# Choosing the integration window for a band variance

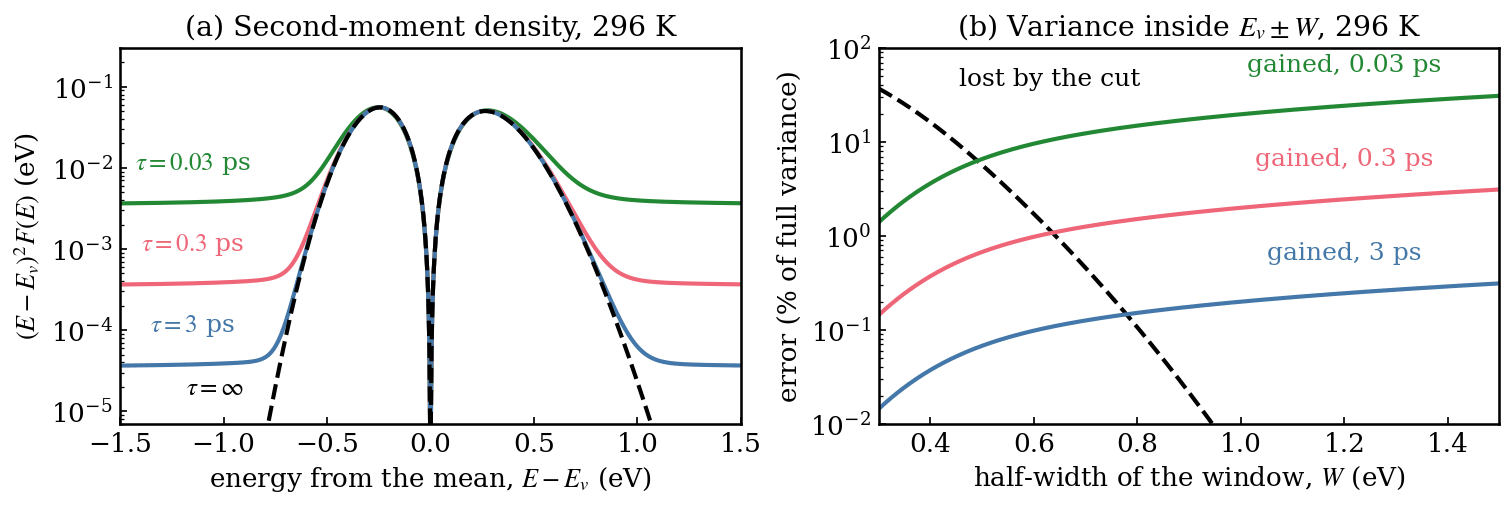

**Figure 1.** Effect of a finite window on the variance of a model absorption band at 296 K. The band is a calculated sum of vibrational lines for one displaced harmonic mode (quantum 0.060 eV, Huang–Rhys factor 6), with Gaussian site disorder of 0.080 eV. A finite excited-state lifetime $\tau$ makes each line partly Lorentzian; the lifetimes are assumed values. (a) Band $F(E)$ weighted by the squared distance from its mean $E_v$. (b) Two errors of the variance computed inside $E_v \pm W$, where the band is renormalized and its mean recalculated: the loss from cutting the band without lifetime broadening (dashed), and the gain from the broadening within the same window (solid). Both are percentages of the full variance without lifetime broadening, $V = 0.0325\ \mathrm{eV^2}$.

## Why a wider window does not converge

The variance sums the weighted density in Fig. 1a. Without lifetime broadening (dashed), this density dies away on both sides, more slowly at high energy, so a cut at ±0.6 eV discards much more of it above the mean than below. With a finite lifetime it levels off instead: a Lorentzian tail falls as $1/(E-E_v)^2$, which the weight cancels. Every further step outward then adds the same amount, and the variance grows without limit.

The height of the plateau gives the rate. For $\tau = 0.3$ ps it is about $3.7\times10^{-4}$ eV. Widening $W$ by 0.5 eV adds a strip on each side, hence

$$\frac{2 \times 3.7\times10^{-4} \times 0.5}{0.0325} \approx 1.1\,\%$$

of the full variance. The pink curve in Fig. 1b climbs by this amount between $W = 1.0$ and 1.5 eV.

## What the setting $W$ does

The computed variance is too small by the loss minus the gain. Where the dashed curve meets a solid one, the two errors cancel and the full variance is recovered, although neither error is zero. To the left of the crossing the result is too small; to the right it is too large.

The crossing moves surprisingly little with lifetime. From green to pink to blue, $\tau$ grows tenfold at each step and the gain drops tenfold, yet the balanced half-width increases by only about 0.15 eV per step. The dashed curve is so steep that a slightly wider window is enough to reduce the loss to match.

This steepness also makes the two directions of misjudgement unequal. For $\tau = 0.3$ ps, a half-width of 0.5 eV, only slightly left of the crossing, leaves the variance about 5 % too small. Going all the way to 1.5 eV makes it only about 3 % too large. For this lifetime, a generous window is the safer choice; at 0.03 ps the same generosity costs roughly ten times as much.